## Appendix A. Power and forces in rotary infeed grinding of a wafer

### A.1 Premises and conventions

A wafer of radius $r_w$ turns on a chuck with angular velocity $\omega_w$. A cup wheel, whose abrasive rim has radius $R$, turns with angular velocity $\omega_s$ and advances along its axis into the wafer at the feed $f$, a length per unit time. The unit vector $\hat{\mathbf z}$ points from the wafer toward the wheel, and angular velocities and torques are positive when anticlockwise as seen from the wheel side. We take $\omega_s>0$, while $\omega_w$ is nonzero and of either sign. The rim speed of the wheel and the edge speed of the wafer are

$$v_s=\omega_s R,\qquad v_w=|\omega_w|\,r_w .$$

Forces are averages over the passages of individual abrasive grains. The derivation rests on six premises.

1. **Geometry.** Both rotation axes are parallel to $\hat{\mathbf z}$. The rim is a continuous circle of zero width that passes through the wafer centre, and $r_w<2R$. Of the two rim arcs that join the centre to the wafer edge, one is in contact and the other is taken to be clear. The contact arc is treated as lying in a plane perpendicular to $\hat{\mathbf z}$.
2. **Steady removal.** The feed and the angular velocities are constant, the wheel does not wear, and elastic deflections do not change with time. The wafer therefore loses thickness at the mean rate $f$ at every radius.
3. **Specific energy.** The work done at the contact by the in-plane forces, per unit volume removed, is the specific grinding energy $u$. It has the same value along the whole arc.
4. **Force direction.** The in-plane force of each rim element on the wafer points along the velocity of that element relative to the wafer.
5. **Force ratio.** The ratio $q>0$ of the in-plane force to the normal force has the same value on every element.
6. **Speeds.** The ratio $\varepsilon=v_w/v_s$ is less than one.

The *total tangential force* $F_t$ is defined as the sum of the magnitudes of the in-plane forces on all elements of the arc. Its relation to the spindle torque and to the vector sum of those forces is derived in Sections A.6 and A.7.

### A.2 Kinematics of the contact arc

Put the origin at the wafer centre and the wheel centre at $\mathbf c=(-R,0)$. Label a point of the contact arc by the angle $\theta$, measured at the wheel centre from the direction of the origin. Its position is

$$\mathbf x=R\,(\cos\theta-1,\ \sin\theta),$$

and its distance $r$ from the wafer centre obeys

$$r^2=2R^2(1-\cos\theta),\qquad r\,dr=R^2\sin\theta\,d\theta . \tag{A1}$$

Equivalently $r=2R\sin(\theta/2)$, so the arc runs from $\theta=0$ to

$$\theta_e=2\arcsin\frac{r_w}{2R}<\pi .$$

Over this range $r$ increases with $\theta$. Each circle of radius $r$ on the wafer thus crosses the contact arc once, and either variable can label the elements.

At $\mathbf x$ the wheel moves with velocity $\omega_s\,\hat{\mathbf z}\times(\mathbf x-\mathbf c)$ in the plane, and the wafer with velocity $\omega_w\,\hat{\mathbf z}\times\mathbf x$. The sliding velocity is their difference,

$$\mathbf v=\omega_s\,\hat{\mathbf z}\times(\mathbf x-\mathbf c)-\omega_w\,\hat{\mathbf z}\times\mathbf x . \tag{A2}$$

The operation $\hat{\mathbf z}\times$ turns an in-plane vector through a right angle and so preserves scalar products. The three products needed are

$$|\mathbf x-\mathbf c|^2=R^2,\qquad |\mathbf x|^2=r^2,\qquad \mathbf x\cdot(\mathbf x-\mathbf c)=R^2(1-\cos\theta)=\frac{r^2}{2}. \tag{A3}$$

Squaring (A2) with their help gives $\omega_s^2R^2+\omega_w^2r^2-\omega_s\omega_w r^2$, that is,

$$v(r)^2=v_s^2+k\,r^2,\qquad k=\omega_w(\omega_w-\omega_s). \tag{A4}$$

The sliding speed equals $v_s$ at the wafer centre. Its value at the wafer edge is denoted by $v_e=v(r_w)$. The two terms of (A2) have magnitudes $v_s$ and $|\omega_w|r\le v_w$, so the triangle inequality gives

$$v_s-v_w\le v(r)\le v_s+v_w . \tag{A5}$$

By premise 6 the sliding speed is positive on the whole arc, and we may divide by it.

### A.3 Rate of volume removal

A material point of the wafer returns to the contact arc after one revolution, which takes the time $2\pi/|\omega_w|$. In that time the wheel advances by

$$h=\frac{2\pi f}{|\omega_w|}, \tag{A6}$$

and by premise 2 this is the thickness of the layer removed in each passage. The annulus between $r$ and $r+dr$ carries surface across the arc at the rate $|\omega_w|\,r\,dr$, in area per unit time. The corresponding rim element therefore removes volume at the rate

$$dQ=h\,|\omega_w|\,r\,dr=2\pi f\,r\,dr . \tag{A7}$$

The wafer speed cancels, because a faster chuck presents a proportionally thinner layer. Integration from the centre to the edge gives the total removal rate,

$$Q=\int_0^{r_w}2\pi f\,r\,dr=\pi r_w^2 f . \tag{A8}$$

### A.4 Cutting power

Let $d\mathbf F$ be the in-plane force that a rim element exerts on the wafer, and $dF_t$ its magnitude. By Newton's third law the wafer exerts $-d\mathbf F$ on the wheel. To keep the motion steady, the spindle supplies the scalar product of $d\mathbf F$ with the local wheel velocity, and the chuck supplies the scalar product of $-d\mathbf F$ with the local wafer velocity. The sum of the two is the power spent in the element,

$$dP=d\mathbf F\cdot\mathbf v=v\,dF_t , \tag{A9}$$

where the last step uses premise 4 in the form $d\mathbf F=(\mathbf v/v)\,dF_t$. By premise 3 the same power is $dP=u\,dQ$. Since $u$ is uniform, integration with (A8) gives the cutting power

$$\boxed{P=uQ=\pi r_w^2\,f\,u .} \tag{A10}$$

No expansion in the speed ratio has been made. At given $u$, the cutting power is independent of the wheel radius and of both rotation rates.

### A.5 Tangential and normal forces

Equating the two expressions for $dP$ and inserting (A7) fixes the force on each element:

$$dF_t=\frac{u\,dQ}{v}=\frac{2\pi f u\,r\,dr}{v(r)} . \tag{A11}$$

With (A1) and the arc length $ds=R\,d\theta$, the tangential load per unit length of rim is

$$\frac{dF_t}{ds}=\frac{2\pi f u\,R\sin\theta}{v}. \tag{A12}$$

It vanishes at the wafer centre, where the annuli have vanishing circumference.

To sum (A11), differentiate (A4), which gives $v\,dv=k\,r\,dr$. For $k\ne0$ it follows that $r\,dr/v=dv/k$, and

$$F_t=\frac{2\pi f u}{k}\int_{v_s}^{v_e}dv=2\pi f u\,\frac{v_e-v_s}{k}.$$

Equation (A4) at the edge gives $k=(v_e-v_s)(v_e+v_s)/r_w^2$. The difference of speeds cancels, leaving

$$F_t=\frac{\pi r_w^2 f u}{\bar v}=\frac{P}{\bar v},\qquad \bar v=\frac{v_s+v_e}{2}. \tag{A13}$$

For $k=0$ the sliding speed is $v_s$ everywhere, and direct integration of (A11) gives the same formula. The total tangential force is thus the cutting power divided by the arithmetic mean of the sliding speeds at the two ends of the arc.

Now define $F_0=P/v_s$, so that $F_t/F_0=2/(1+v_e/v_s)$. Applying (A5) to $v_e$ bounds this ratio:

$$\frac{1}{1+\varepsilon/2}\le\frac{F_t}{F_0}\le\frac{1}{1-\varepsilon/2},\qquad\text{hence}\qquad\left|\frac{F_t}{F_0}-1\right|\le\frac{\varepsilon}{2-\varepsilon}. \tag{A14}$$

When the rim speed is much greater than the wafer edge speed, $\varepsilon\ll1$, we therefore have

$$\boxed{F_t\simeq F_0=\frac{\pi r_w^2\,f\,u}{v_s}.} \tag{A15}$$

The sign of the correction follows from an expansion in $\lambda=\omega_w/\omega_s$ at fixed $\rho=r_w/R$, for which $\varepsilon=|\lambda|\rho$. Equation (A4) reads $v_e/v_s=[1-\lambda(1-\lambda)\rho^2]^{1/2}=1-\lambda\rho^2/2+O(\lambda^2)$, so

$$\frac{F_t}{F_0}=1+\frac{\lambda\rho^2}{4}+O(\lambda^2). \tag{A16}$$

Slow rotation of the wafer in the same sense as the wheel lowers the sliding speed and raises the force needed to deliver the same power. Rotation in the opposite sense lowers the force.

The full result (A13) for $F_t/F_0$ is compared in the figure with the first-order form (A16) and the bounds (A14), as $\lambda$ varies at the fixed $\rho$ of 0.857 used in Section A.8. The first-order line touches the full curve at $\lambda=0$ and is still close to it at the $\lambda$ of 0.0750 used there, but it overestimates the force increasingly as the wafer turns faster in either sense. The full curve stays between the two bounds throughout.

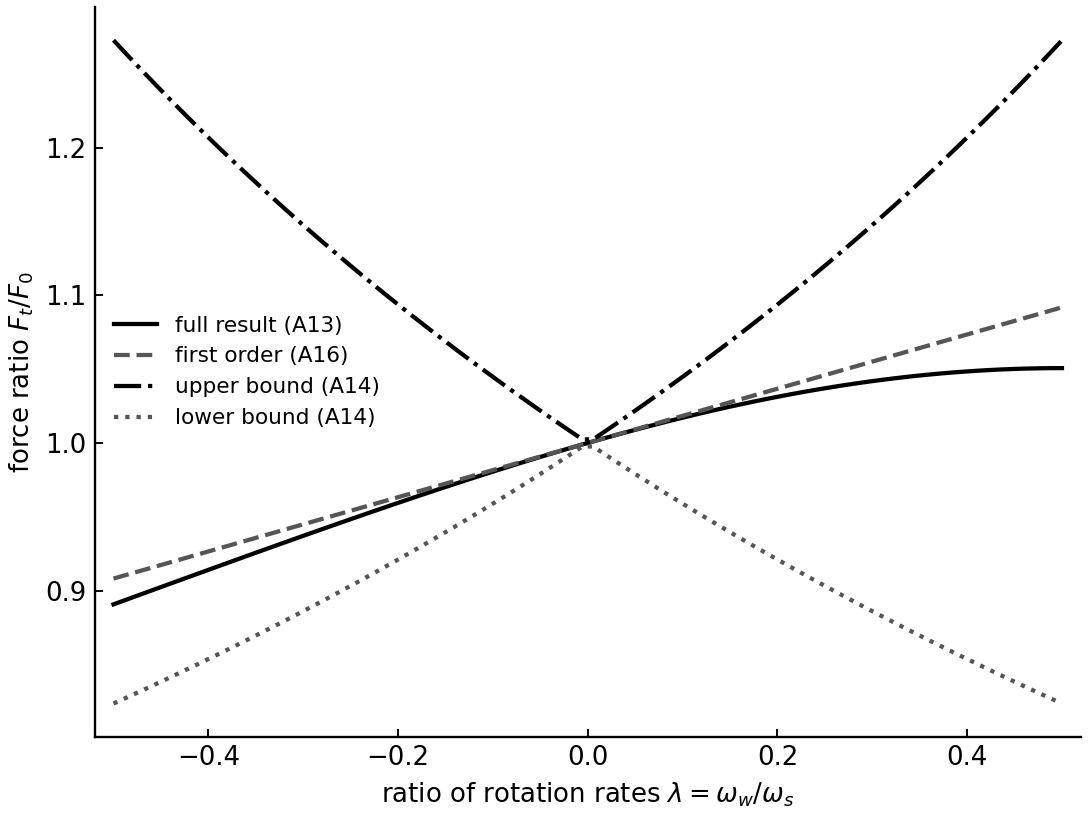

By premise 5, each element presses on the wafer with the normal force $dF_n=dF_t/q$. These forces all point along $-\hat{\mathbf z}$, so the magnitude of their resultant is the sum of their magnitudes. With $q$ uniform, the local ratio is also the ratio $F_t/F_n$ of the totals, and

$$\boxed{F_n=\frac{F_t}{q}\simeq\frac{\pi r_w^2\,f\,u}{q\,v_s}.} \tag{A17}$$

The relative error of the last form obeys the bound (A14), since the factor $1/q$ cancels from it. At fixed $u$ and $q$, and to leading order in $\varepsilon$, both forces are proportional to the wafer area and the feed and inversely proportional to the rim speed.

The feed drive does work against the normal force at the rate $F_nf$. By the definition of $u$, this power is additional to $P$. Equations (A13) and (A17) give its relative size:

$$\frac{F_n f}{P}=\frac{f}{q\,\bar v}. \tag{A18}$$

### A.6 Torques and the division of power

Let $M_s$ and $M_w$ be the torques that the spindle and chuck drives apply about their own axes to balance the contact forces. The wheel receives $-d\mathbf F$ at the lever arm $\mathbf x-\mathbf c$, and the wafer receives $d\mathbf F$ at the lever arm $\mathbf x$. Hence

$$M_s=\int d\mathbf F\cdot[\hat{\mathbf z}\times(\mathbf x-\mathbf c)],\qquad M_w=-\int d\mathbf F\cdot[\hat{\mathbf z}\times\mathbf x].$$

Inserting $d\mathbf F=(\mathbf v/v)\,dF_t$ with (A2), (A3) and (A11) gives

$$M_s=2\pi f u\int_0^{r_w}\frac{\omega_sR^2-\omega_w r^2/2}{v^2}\,r\,dr,\qquad M_w=2\pi f u\int_0^{r_w}\frac{(\omega_w-\omega_s/2)\,r^2}{v^2}\,r\,dr . \tag{A19}$$

In the combination $\omega_sM_s+\omega_wM_w$ the numerators add up to $v^2$ by (A4). The remaining integral is that of (A8), so

$$\omega_sM_s+\omega_wM_w=\pi r_w^2fu=P . \tag{A20}$$

The two drives together supply the cutting power. For $0<\omega_w<\omega_s/2$ the integrand of $M_w$ is negative: the chuck drive then acts as a brake, and the spindle supplies more than $P$.

To leading order in $\lambda$, put $v=v_s$ and drop $\omega_w$ from the numerators of (A19). The integrals become

$$M_s\simeq RF_0,\qquad M_w\simeq-\frac{r_w^2}{4R}\,F_0 .$$

The chuck power is then $\omega_wM_w=-P\,[\lambda\rho^2/4+O(\lambda^2)]$, and (A20) yields

$$\frac{M_s}{R}=\frac{P-\omega_wM_w}{v_s}=F_0\left[1+\frac{\lambda\rho^2}{4}+O(\lambda^2)\right]. \tag{A21}$$

Comparison with (A16) shows that $F_t$ equals the spindle torque divided by the wheel radius, through first order in $\lambda$.

### A.7 The in-plane resultant

Unless $\omega_w=\omega_s$, the direction of $d\mathbf F$ turns along the arc, so the vector sum $\mathbf F$ differs in magnitude from $F_t$. To leading order in $\lambda$, the direction is the rim tangent $(-\sin\theta,\cos\theta)$, and (A12) gives

$$\mathbf F\simeq\frac{2\pi f uR^2}{v_s}\int_0^{\theta_e}(-\sin\theta,\ \cos\theta)\sin\theta\,d\theta=\frac{\pi f uR^2}{v_s}\left(\sin\theta_e\cos\theta_e-\theta_e,\ \sin^2\theta_e\right).$$

By (A1), $F_0=2\pi fuR^2(1-\cos\theta_e)/v_s$. Dividing the magnitude of $\mathbf F$ by this expression gives

$$\frac{|\mathbf F|}{F_0}\simeq g=\frac{\sqrt{(\theta_e-\sin\theta_e\cos\theta_e)^2+\sin^4\theta_e}}{2(1-\cos\theta_e)} . \tag{A22}$$

The triangle inequality requires $g<1$, because the summed vectors are not parallel. To this order the net sideways load on the chuck is $gF_0$.

### A.8 Numerical illustration

Consider fine grinding of a silicon wafer of diameter 300 mm at a feed of 20 µm per minute. The process is represented by a model with the following assumed parameters: a specific energy of 50 J/mm³, a force ratio of 0.25, a wheel radius of 175 mm, and wheel and chuck rates of 40 and 3 revolutions per second in the same sense. The powers and forces below belong to this model and are not measured properties of silicon.

The rim speed is 44.0 m/s and the wafer edge speed is 2.83 m/s, so $\varepsilon$ is 0.0643 and premise 6 is met. The contact arc subtends 50.8 degrees at the wheel centre, and the sliding speed falls along it to 42.8 m/s at the wafer edge.

| Quantity | Equation | Value |
|---|---|---|
| Depth removed per wafer revolution, $h$ | (A6) | 111 nm |
| Removal rate, $Q$ | (A8) | 23.6 mm³/s |
| Cutting power, $P$ | (A10) | 1178 W |
| Tangential force at leading order, $F_0$ | (A15) | 26.8 N |
| Tangential force with wafer rotation, $F_t$ | (A13) | 27.1 N |
| Normal force at leading order, $F_0/q$ | (A17) | 107 N |
| Normal force with wafer rotation, $F_t/q$ | (A17) | 109 N |
| Tangential line load at the wafer edge | (A12) | 331 N/m |

Wafer rotation raises both forces by 1.3 percent, within the bound of 3.3 percent set by (A14). Evaluation of (A19) gives a spindle torque of 4.74 N m. The spindle supplies 1192 W and the chuck drive absorbs 14 W, the difference being the cutting power. The feed drive adds the fraction 3.1 × 10⁻⁸ of $P$, by (A18). The geometric factor $g$ is 0.978, so the sideways load at leading order is 26.2 N.

In this model, thinning the wafer at the stated feed takes a cutting power of 1.18 kW, with a total tangential force of 27.1 N and a normal force of 109 N.